Suppose you need an absorber that takes up deuterium in preference to hydrogen at 300 K. How stiff should its sites be? Treat each dissolved atom as a three-dimensional harmonic oscillator in a rigid host, with the same potential for H and D. Absorption then changes the zero-point energy per H atom by $\Delta E_0=\tfrac32\hbar\omega-\tfrac14\hbar\Omega$, where $\hbar\omega$ is the site quantum and $\hbar\Omega=546$ meV that of H₂. For D, the doubled mass divides both terms by $\sqrt2$.

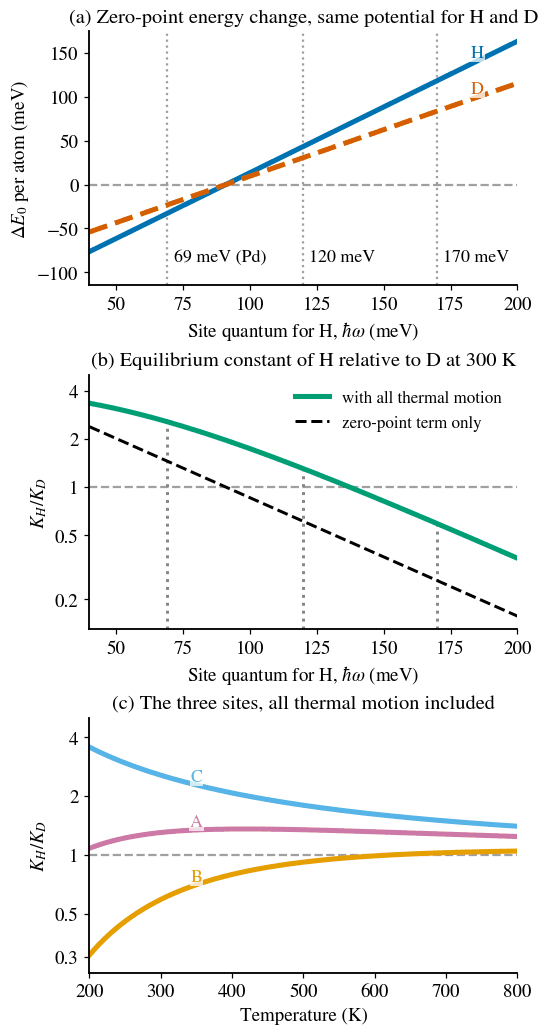

At the 170 meV line in (a), H lies about 35 meV above D. With $k_BT=25.9$ meV, this gives $K_H/K_D\approx e^{-35/25.9}\approx0.26$, the dashed curve in (b).

The gas shifts the balance. Heavier D₂ has more thermally accessible translational and rotational states, which favours leaving D in the gas. Per atom, the classical factor is $\sqrt{2^{3/2}\times2}\approx2.4$, nearly the gap between the curves at 170 meV. In softer sites, dissolved D also gains thermally accessible states, so the gap narrows.

Choose a site quantum to the right of where the solid curve in (b) crosses 1. For the 170 meV site, match its height in (b) to a curve at 300 K in (c): cooling strengthens the deuterium preference, while sufficient heating reverses it.